Critical etch rate for gas bubble formation

I want the etch rate above which a gas-filled cavity in a dissolving surface releases bubbles. The etch rate fixes the concentration of dissolved gas at the surface. The cavity mouth fixes the highest pressure that the trapped gas has to reach. Henry's law connects the two.

Premises

P1. Source. A flat face recedes at a uniform speed v into a solid of molar density n. I measure z from the face into the liquid. Each mole of solid yields g moles of one gas, which enters the liquid in dissolved form at the face. The temperature T and the liquid pressure P are uniform.

P2. Transport. The dissolved gas is dilute and crosses a stagnant layer of thickness δ with diffusivity D. At z = δ its concentration has the bulk value c_∞. The transfer coefficient is k_m = D/δ. I take v ≪ k_m and omit advection, and I treat the concentration field as steady for each shape of the trapped gas.

P3. Gas pocket. The pocket is an ideal mixture of the product gas and solvent vapour, the latter at a fixed partial pressure p_v < P. At the meniscus the dissolved concentration is H times the partial pressure of the product gas (Henry's law). The meniscus is a spherical cap in mechanical equilibrium, with constant surface tension γ.

P4. Cavity. It is an isolated cylinder of radius a, normal to the face, with a sharp rim and an inert wall. I hold its shape fixed and take δ²/D ≪ a/v, so that the layer settles before the face has receded by a. Once the layer has settled, the cavity holds a pocket whose meniscus lies inside it. Wall and face have the same contact angle θ, measured through the liquid, with 0 < θ ≤ π/2 and no hysteresis.

P5. Release. A bubble is carried away when its apex reaches a height b, with a < b ≪ δ, and it leaves gas behind in the cavity.

Step 1. Concentration at the face

In a time dt a unit area of face loses n v dt moles of solid. The flux of gas into the liquid is therefore

J = g n v.  (1)

Away from the cavity the steady diffusion equation is d²c/dz² = 0, with −D dc/dz = J at z = 0 and c = c_∞ at z = δ. Its solution is the straight line

c₀(z) = c_s − Jz/D,  (2)

and the condition at z = δ gives the surface concentration

c_s = c_∞ + Jδ/D = c_∞ + g n v/k_m.  (3)

Step 2. Pressure along the path of the meniscus

By the Young–Laplace law, a cap of curvature radius R that bulges into the liquid holds an excess pressure Δp = 2γ/R. Let φ be the angle, measured through the gas, between the cap and the plane of its contact circle. If that circle has radius s, then s = R sin φ and

Δp = 2γ sin φ/s.  (4)

A growing pocket passes through three stages.

(i) The contact line climbs the wall. The wall is perpendicular to the contact plane, so φ = π/2 − θ. With s = a, the excess pressure stays at 2γ cos θ/a.

(ii) The contact line is pinned at the rim. Here s = a, and the cap swells until it meets the outer face at the contact angle, so φ rises from π/2 − θ to π − θ. Let h = a tan(φ/2) be the height of the apex. Pythagoras gives R² = a² + (R − h)², hence R = (a² + h²)/(2h) and

Δp = 4γh/(a² + h²).  (5)

The cap volume πh(3a² + h²)/6 increases with h. The slope of (5) is 4γ(a² − h²)/(a² + h²)², so Δp rises for h < a and falls for h > a. Subtracting (5) from 2γ/a gives

2γ/a − Δp = 2γ(a − h)²/[a(a² + h²)] ≥ 0.  (6)

The maximum is 2γ/a, at the hemisphere h = a, φ = π/2. This angle lies within the pinned range because θ ≤ π/2.

(iii) The contact line spreads over the face. Now φ = π − θ and s > a, so Δp = 2γ sin θ/s is below 2γ/a and falls as s grows.

The largest excess pressure on the whole path is thus 2γ/a. The total pressure in the pocket is P + Δp, of which the vapour supplies p_v. By P3 the dissolved concentration at the meniscus is

c_b = H(P − p_v + Δp),  (7)

and its largest value on the path is

c* = H(P − p_v + 2γ/a).  (8)

Step 3. Direction of gas transfer

Across a pocket of size ℓ, the profile (2) varies by Jℓ/D = (c_s − c_∞)ℓ/δ. By P5, ℓ ≪ δ, so at leading order in ℓ/δ the pocket sits in a half-space of liquid at concentration c_s, bounded by a solid that passes no flux. I write

c = c_s + (c_b − c_s)w,

where w obeys Laplace's equation, equals 1 on the meniscus, has zero normal derivative on the solid and vanishes far away.

Let N be the moles of product gas in the pocket, and let ν be the normal pointing from gas into liquid. Fick's law gives the inflow Q = dN/dt = D ∫ (∂c/∂ν) dA, taken over the meniscus. Green's first identity, with the boundary conditions on w, gives −∫ (∂w/∂ν) dA = ∫ |∇w|² dV, the last integral running over the liquid. Therefore

Q = D K (c_s − c_b),  K = ∫ |∇w|² dV > 0.  (9)

For the hemisphere, w = a/r with r the distance from the centre of the mouth, and K = 2πa. For any shape K is positive, so the pocket gains gas when c_s > c_b and loses gas when c_s < c_b.

Step 4. The threshold

For a pocket of volume V the ideal gas law reads

N = (P − p_v + Δp)V/(R_g T),  (10)

with R_g the gas constant. Up to the hemisphere V increases and Δp does not decrease, so N increases along the path. On this part of the path, gaining gas moves the meniscus outward and losing gas moves it inward.

Suppose first that c_s < c*. Since c_b is continuous along the path, there is a stretch just short of the hemisphere on which c_b > c_s. There Q < 0, so the meniscus cannot cross it and no bubble leaves. Let c_θ = H(P − p_v + 2γ cos θ/a) be the value of c_b in stage (i). If c_s < c_θ, the pocket shrinks. If c_θ < c_s < c*, it settles on the rim where c_b = c_s, which by (4) and (7) means

sin φ = a(c_s/H − P + p_v)/(2γ),  φ < π/2.  (11)

This state is stable: a slightly larger cap has a higher c_b and loses gas, while a slightly smaller one gains it. At c_s = c* the resting shape is the hemisphere.

Suppose now that c_s > c*. Then Q ≥ D K (c_s − c*) > 0 for every shape on the path, and N keeps increasing. Because Δp ≤ 2γ/a, equation (10) gives

V ≥ N R_g T/(P − p_v + 2γ/a).

The volume is therefore driven up until the apex reaches b. By P5 the bubble leaves, and the same argument applies to the gas that remains, so the release repeats.

Bubbles are thus released when c_s > c*. Inserting (3) and (8) and solving for the etch rate, I obtain v > v_c, with

v_c = k_m [H(P − p_v + 2γ/a) − c_∞]/(g n).  (12)

This is the critical etch rate under P1 to P5, at leading order in the ratio of bubble size to δ. For a non-volatile liquid, p_v = 0 and the bracket becomes H(P + 2γ/a) − c_∞. If the bracket is negative, the bulk liquid drives the release even at v = 0.

Step 5. Consequences

Equation (12) splits into two terms:

v_c = v₀ + 2γH k_m/(g n a),  v₀ = k_m [H(P − p_v) − c_∞]/(g n).  (13)

At the rate v₀ the liquid at the face is saturated with respect to a flat meniscus. The second term pays for the curvature at the mouth and falls as 1/a, so wider cavities start first. At a given v > v₀, a cavity that meets the premises releases bubbles if its radius exceeds

a_min = 2γH k_m/[g n (v − v₀)].  (14)

A positive v_c rises in proportion to k_m. It also rises with P and falls as c_∞ increases.

Step 6. Effect of the gradient on the hemisphere

Step 3 dropped the variation of c₀ across the pocket. I now restore it for the hemisphere, the shape that sets the barrier. I write c = c_s − Jz/D + u. The first two terms carry the flux J through the face, so ∂u/∂z = 0 there, and since a ≪ δ I let u decay in a half-space. With μ = z/r, the condition c = c* at r = a becomes u = c* − c_s + (Ja/D)μ.

Reflection in the face turns this into the exterior problem for a full sphere, with |μ| in place of μ. In the expansion of u in Legendre polynomials of μ, the terms of nonzero order integrate to zero over the sphere and carry no net flux. The zeroth term is ūa/r, where ū is the mean boundary value. The mean of |μ| is 1/2, so

ū = c* − c_s + Ja/(2D).

This term contributes −2πaDū to the inflow through the hemisphere. The term −Jz/D contributes −J ∫ μ dA = −πa²J. Their sum is

Q = 2πaD(c_s − c* − Ja/D).  (15)

With (3), Q vanishes when J(δ − a)/D = c* − c_∞. The hemisphere is therefore in balance at

v = v_c/(1 − a/δ),  (16)

which differs from (12) by the fraction a/δ at first order.

Numerical illustration: hydrogen from aluminium in phosphoric acid

I take the reaction to be

2 Al + 6 H⁺ → 2 Al³⁺ + 3 H₂,

with no other oxidant, so that g = 3/2. The bath is at P = 100 kPa and holds c_∞ = 0.1 mol/m³ of dissolved hydrogen. The following are assumed round parameters of a model of the metal and the acid, and the results belong to that model:

molar density of the metal, n = 10⁵ mol/m³
hydrogen solubility, H = 5 × 10⁻⁶ mol/(m³ Pa)
hydrogen diffusivity, D = 10⁻⁹ m²/s
layer thickness, δ = 100 µm
surface tension, γ = 0.07 N/m
vapour pressure, p_v = 5 kPa
mouth radius, a = 1 µm
contact angle, given by cos θ = 0.5
release height, b = 10 µm

The transfer coefficient is k_m = 1.00 × 10⁻⁵ m/s. The hemisphere holds an excess pressure 2γ/a = 140 kPa, so (8) gives c* = 1.175 mol/m³. This is 2.47 times the saturation value H(P − p_v) for a flat meniscus. Equation (12) then gives

v_c = 4.30 nm/min,

of which v₀ = 1.50 nm/min saturates the liquid at the face and 2.80 nm/min overcomes the curvature.

The critical etch rate v_c is plotted against the mouth radius a, together with its two terms from (13) and with all other parameters as listed; a cavity releases bubbles at rates above the v_c curve. For narrow mouths the curvature term dominates and v_c falls nearly as 1/a. The two terms are equal at a = 1.87 µm, and for wider mouths v_c levels off toward v₀.

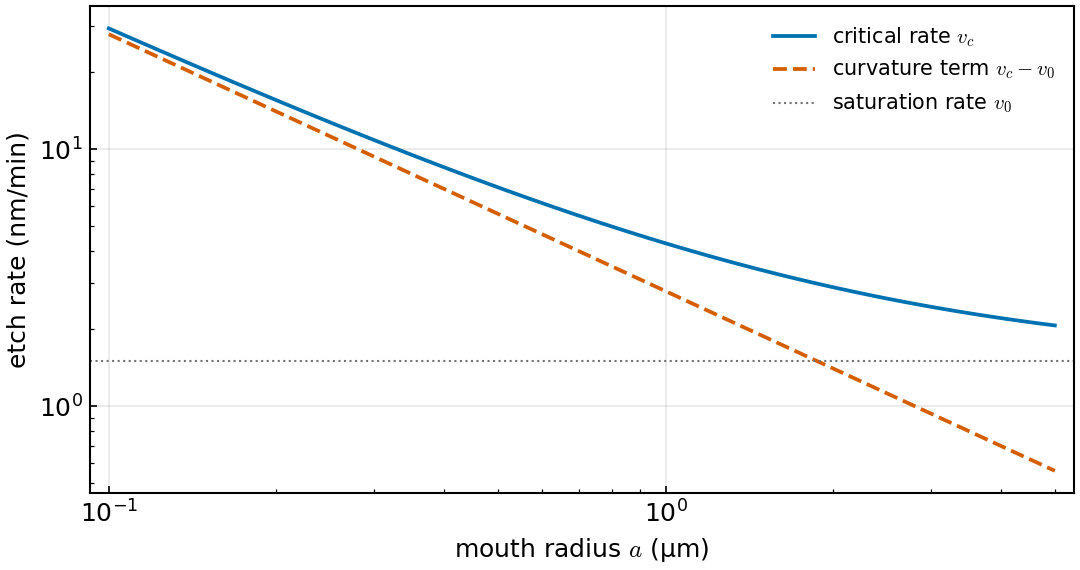

The scales meet the premises: v_c/k_m = 7.2 × 10⁻⁶, and the settling time δ²/D = 10 s is short against a/v_c = 1.4 × 10⁴ s. With a/δ = 0.010, the balance (16) lies at 4.34 nm/min.

At an etch rate of 4 nm/min, (3) gives c_s = 1.10 mol/m³. This lies between c_θ = 0.825 mol/m³ and c*, so by (11) the meniscus rests on the rim with its apex 0.616 µm above the face. At 10 nm/min, c_s = 2.60 mol/m³ exceeds c* and the cavity releases hydrogen bubbles. By (14), the limiting mouth radius at that rate is a_min = 0.329 µm.